\section{Disconnected diagrams when the intermediate states are restricted}

\subsection{Where the assumption enters}

Set $\hbar=1$ and write $H=H_0+V$, with a one-body $H_0$ and a two-body $V$. Let the ground state $\Phi_0$ of $H_0$ be a nondegenerate determinant that evolves into the ground state of $H$ when $V$ is switched on with the factor $e^{-\eta|t|}$, $\eta\to0^+$. In the interaction picture the Gell-Mann--Low theorem gives
\begin{equation}
iG(1,2)=\frac{\langle\Phi_0|T[S\,\psi(1)\psi^\dagger(2)]|\Phi_0\rangle}{\langle\Phi_0|S|\Phi_0\rangle},
\qquad S=T\exp\Big[-i\int dt\,V(t)\Big],
\label{eq:gml}
\end{equation}
where $1$ and $2$ each stand for an orbital, a spin and a time. Expand by Wick's theorem. Let $C_m$ be the sum of the contractions in which all $m$ vertices are linked to the external points, and $U_k$ the sum of all contractions of $k$ vertices among themselves, both integrated over the vertex times. At order $n$ the $m$ linked vertices can be chosen in $n!/[m!(n-m)!]$ ways, and reordering the vertices gives no sign because $V$ is even in the fermion operators. The numerator is therefore
\begin{equation}
\sum_{n=0}^\infty\frac{(-i)^n}{n!}\sum_{m=0}^n\frac{n!}{m!\,(n-m)!}\,C_mU_{n-m}
=\sum_{m=0}^\infty\frac{(-i)^m}{m!}C_m\;\sum_{k=0}^\infty\frac{(-i)^k}{k!}U_k .
\label{eq:factor}
\end{equation}
The last sum is $\langle\Phi_0|S|\Phi_0\rangle$ and cancels, leaving the connected series $iG=\sum_m(-i)^mC_m/m!$.

Writing the time integral as the product $C_mU_{n-m}$ assumes that the intermediate states are unrestricted: a vacuum part may occupy any stretch of time, whatever the linked part has excited at that moment. We drop this assumption by replacing $V$ with $PVP$, where $P$ projects on determinants with at most two electrons in the orbitals that are empty in $\Phi_0$. Since $P$ commutes with $H_0$, each term of the expansion, written as a sequence of intermediate determinants, either keeps its value or is deleted. The deletion depends on the total excitation, so it ties together parts of a diagram that no line connects.

\subsection{Two separated hydrogen molecules}

Take two H$_2$ molecules, $A$ and $B$, with neither hopping nor interaction between them. Each is modelled by a bonding orbital $g$ and an antibonding orbital $u$, with energies $\varepsilon_g<\varepsilon_u$, and by an interaction that transfers a pair between them:
\begin{equation}
V=V_A+V_B,\qquad
V_M=K\big(c^\dagger_{Mu\uparrow}c^\dagger_{Mu\downarrow}c_{Mg\downarrow}c_{Mg\uparrow}+\text{h.c.}\big).
\end{equation}
In a neutral molecule $V_M$ couples $|0\rangle=|g^2\rangle$ to $|2\rangle=|u^2\rangle$, and it annihilates the one-electron states $|g\rangle$ and $|u\rangle$ of the cation. Define
\begin{equation}
\Delta=2(\varepsilon_u-\varepsilon_g),\qquad x=K/\Delta .
\end{equation}
The projector removes the states $|2,2\rangle$ and $|u,2\rangle$, where the first label refers to $A$.

Remove a spin-up electron from orbital $p$ of $A$ at time $t_1$ and restore it at $t_2=t_1+\tau$, with $\tau>0$. The ionisation propagator is
\begin{equation}
F_p(\tau)=-iG_{pp}(t_1,t_2)=\sum_k Z_k\,e^{-iI_k\tau},
\label{eq:lehmann}
\end{equation}
with ionisation energies $I_k$ and weights $Z_k$. The function $F_g$ contains the main line, at $I_g^0=-\varepsilon_g$ for $K\to0$, and $F_u$ contains a satellite, at $I_u^0=\varepsilon_u-2\varepsilon_g$. Without $P$, the commuting operators $V_A$ and $V_B$ give the numerator and denominator of Eq.~\eqref{eq:gml} the same vacuum factor for $B$, and $F_p$ is that of an isolated molecule.

\subsection{The first correction}

Terms with all vertices on one molecule are unaffected by $P$, and each molecule contributes an even number of vertices. The first correction thus has two vertices on $A$ and two on $B$.

The two vertices on $B$ form an excursion $|0\rangle\to|2\rangle\to|0\rangle$ of duration $s$, with amplitude $(-iK)^2e^{-i\Delta s}$. It is deleted if it overlaps an interval in which $A$ has an electron in $u$. For an interval of length $\ell$, the starting times that produce an overlap fill a range $\ell+s$. The switching factor makes the integrals converge as if $\Delta$ were $\Delta-i0$, so that $\int_0^\infty ds\,s^ne^{-i\Delta s}=n!/(i\Delta)^{n+1}$. The deleted part of the vacuum diagram is then
\begin{equation}
b(\ell)=-K^2\int_0^\infty ds\,(\ell+s)\,e^{-i\Delta s}=x^2(1+i\Delta\ell).
\label{eq:b}
\end{equation}

Consider first the satellite. In lowest order $A$ is excited a time $s_1$ before $t_1$ and returns to $|0\rangle$ a time $s_2$ after $t_2$:
\begin{equation}
F_u^{(2)}=-K^2e^{-iI_u^0\tau}\int_0^\infty\! ds_1\int_0^\infty\! ds_2\,e^{-i\Delta(s_1+s_2)}=x^2e^{-iI_u^0\tau}.
\end{equation}
Orbital $u$ of $A$ is occupied for the whole time $\tau+s_1+s_2$. The numerator loses the excursions of $B$ that overlap this interval, while the denominator, to the order needed, keeps them all. Inserting $-b(\tau+s_1+s_2)$ under the integral gives the uncancelled remainder
\begin{equation}
\delta F_u=-x^4(3+i\Delta\tau)\,e^{-iI_u^0\tau}.
\label{eq:dFu}
\end{equation}

For the main line, $A$ is in $|g\rangle$ between $t_1$ and $t_2$ and does not block $B$ during that time. The excursions of $A$ itself do block $B$, and $P$ deletes the overlapping pairs from both numerator and denominator. The denominator contains all excursions of $A$, whereas the numerator contains those that avoid $[t_1,t_2]$, because $V_A$ annihilates the cation. The deletions therefore cancel in the ratio, except for pairs whose $A$ excursion overlaps $[t_1,t_2]$. These are subtracted from the denominator and so enter the ratio with a plus sign:
\begin{equation}
\delta F_g=-K^2e^{-iI_g^0\tau}\int_0^\infty ds\,(\tau+s)\,e^{-i\Delta s}\,b(s)
=x^4(3+2i\Delta\tau)\,e^{-iI_g^0\tau}.
\label{eq:dFg}
\end{equation}

By Eq.~\eqref{eq:lehmann}, small changes of a line contribute $(\delta Z-i\tau Z\,\delta I)e^{-iI\tau}$. With the leading weights $Z_g=1$ and $Z_u=x^2$, Eqs.~\eqref{eq:dFu} and \eqref{eq:dFg} give
\begin{equation}
\delta I_g=-2x^4\Delta,\qquad \delta I_u=x^2\Delta,\qquad \delta Z_g=-\delta Z_u=3x^4 .
\label{eq:first}
\end{equation}
Both propagators change at fourth order. The satellite nevertheless moves at second order, because two of the four powers of $K$ belong to its weight.

\subsection{Summation to all orders}

For $n=1,2$ define
\begin{equation}
e_n=\frac{\Delta}{2}\Big(1-\sqrt{1+4nx^2}\Big),\qquad \tan2\theta_n=2\sqrt{n}\,x,\qquad |\theta_n|<\frac{\pi}{4}.
\end{equation}
One molecule is a two-level problem with gap $\Delta$ and coupling $K$. Its ground state is $\cos\theta_1|0\rangle-\sin\theta_1|2\rangle$, with correlation energy $e_1$. The unrestricted lines thus have $I_p=I_p^0-e_1$, $Z_g=\cos^2\theta_1$ and $Z_u=\sin^2\theta_1$.

With $P$, the state $|0,0\rangle$ couples to $(|2,0\rangle+|0,2\rangle)/\sqrt2$ with strength $\sqrt2K$. The neutral pair then has mixing angle $\theta_2$ and correlation energy $e_2$ in place of $2e_1$. Next to the cation $|g\rangle$, molecule $B$ keeps its correlation energy $e_1$; next to $|u\rangle$ it is held in $|0\rangle$. Energy differences and overlaps give
\begin{align}
\delta I_g&=2e_1-e_2, &
\delta Z_g&=\Big(\cos\theta_1\cos\theta_2+\frac{\sin\theta_1\sin\theta_2}{\sqrt2}\Big)^2-\cos^2\theta_1,\nonumber\\
\delta I_u&=e_1-e_2, &
\delta Z_u&=\tfrac12\sin^2\theta_2-\sin^2\theta_1 .
\label{eq:all}
\end{align}
The series $e_n=-\Delta(nx^2-n^2x^4+\dots)$ converge for $8x^2<1$, and the leading terms of Eq.~\eqref{eq:all} reproduce Eq.~\eqref{eq:first}.

\subsection{Size of the correction}

Take the assumed model parameters $\varepsilon_g=-16$~eV, $\varepsilon_u=18$~eV and $K=5$~eV, for which $\Delta=68$~eV and $x=0.0735$. The unrestricted model has its main line at $16.37$~eV with weight $0.9947$ and its satellite at $50.37$~eV with weight $0.0053$. Both energies include the correlation shift $-e_1=366$~meV. The restriction changes the lines as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
 & First correction, Eq.~\eqref{eq:first} & All orders, Eq.~\eqref{eq:all}\\
\hline
$\delta I_g$ (meV) & $-3.98$ & $-3.85$\\
$\delta I_u$ (meV) & $368$ & $362$\\
$10^5\,\delta Z_g$ & $8.77$ & $8.30$\\
$10^5\,\delta Z_u$ & $-8.77$ & $-8.32$\\
\hline
\end{tabular}
\end{center}

In each row the first correction lies within a tenth of the all-order value. The main line is lowered by $1.1$ per cent of its correlation shift, a fraction equal to $2x^2$ in leading order. The satellite is raised by $99$ per cent of that shift, so its correlation shift is nearly doubled: the correlation energy of $B$ is present in the neutral state and missing from the final state. These changes were derived with no coupling between the molecules. In the restricted theory the ionisation spectrum of $A$ therefore depends on the presence of $B$ even at infinite separation, a dependence that the factorisation in Eq.~\eqref{eq:factor} removes from the unrestricted theory.

The plot below shows the shifts $\delta I_u$ and $-\delta I_g$ caused by the restriction as functions of $K$ at fixed $\Delta=68$ eV, on logarithmic axes. At weak coupling the satellite shift grows as $K^2$ and the main-line shift as $K^4$, and at the tabulated $K=5$ eV the first corrections are still close to the all-order results. At stronger coupling they increasingly overestimate both shifts, visibly so before the series stop converging at $K=\Delta/\sqrt8=24$ eV.

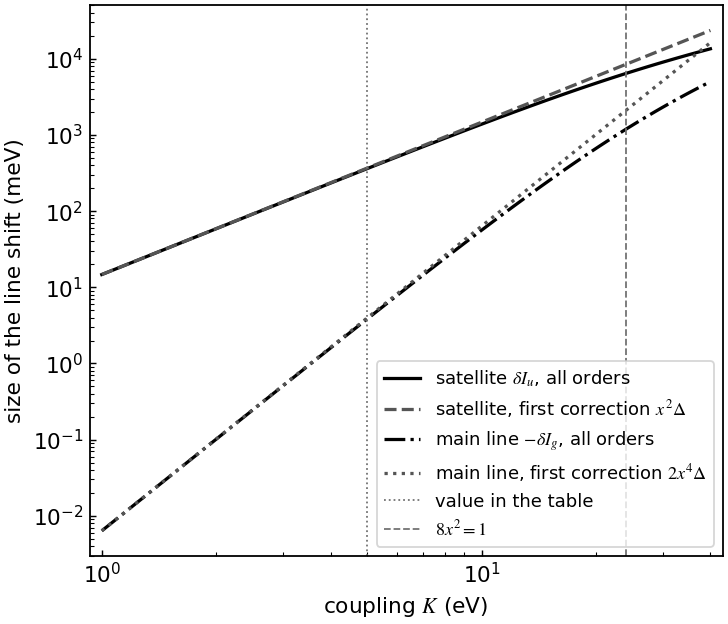

